# Where to aim the polarimeter

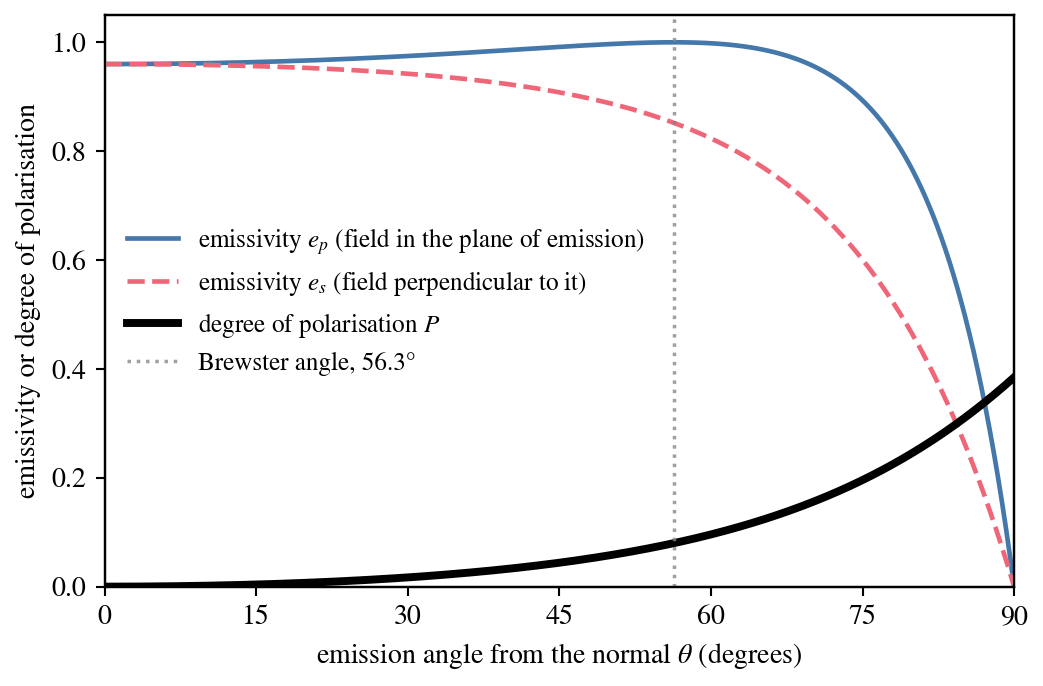

## Exercise

A smooth, opaque, weakly absorbing dielectric with refractive index 1.5 glows in cold surroundings. The curves follow from Fresnel reflection. Each polarised radiance is $I_j=e_jB/2$, where $B$ is the black-body radiance and $j$ is $p$ or $s$.

Because *reflected* light is completely polarised at the Brewster angle, a colleague aims there to maximise the signal $I_p-I_s$ of the *emitted* light. The hot surface always fills the field of view.

1. By what factor, if any, would another angle improve the signal?
2. Does the best angle also maximise $P=(I_p-I_s)/(I_p+I_s)$?

## Solution

**1.** The signal is proportional to the vertical gap between the blue and dashed curves. On the dotted line it is $1.00-0.85=0.15$. The gap is widest where the two curves fall equally steeply, near $79^\circ$: about $0.80-0.50=0.30$. The signal doubles.

Since $e_j=1-R_j$, with $R_j$ the reflectance, zero $p$ reflection makes $p$ emission complete but leaves most of the $s$ emission in place. Farther out, $s$ emission at first drops faster.

**2.** No. The black curve is still climbing at $79^\circ$ and peaks only in the grazing limit. There both emissivities vanish, and the signal with them: the purest light is the faintest.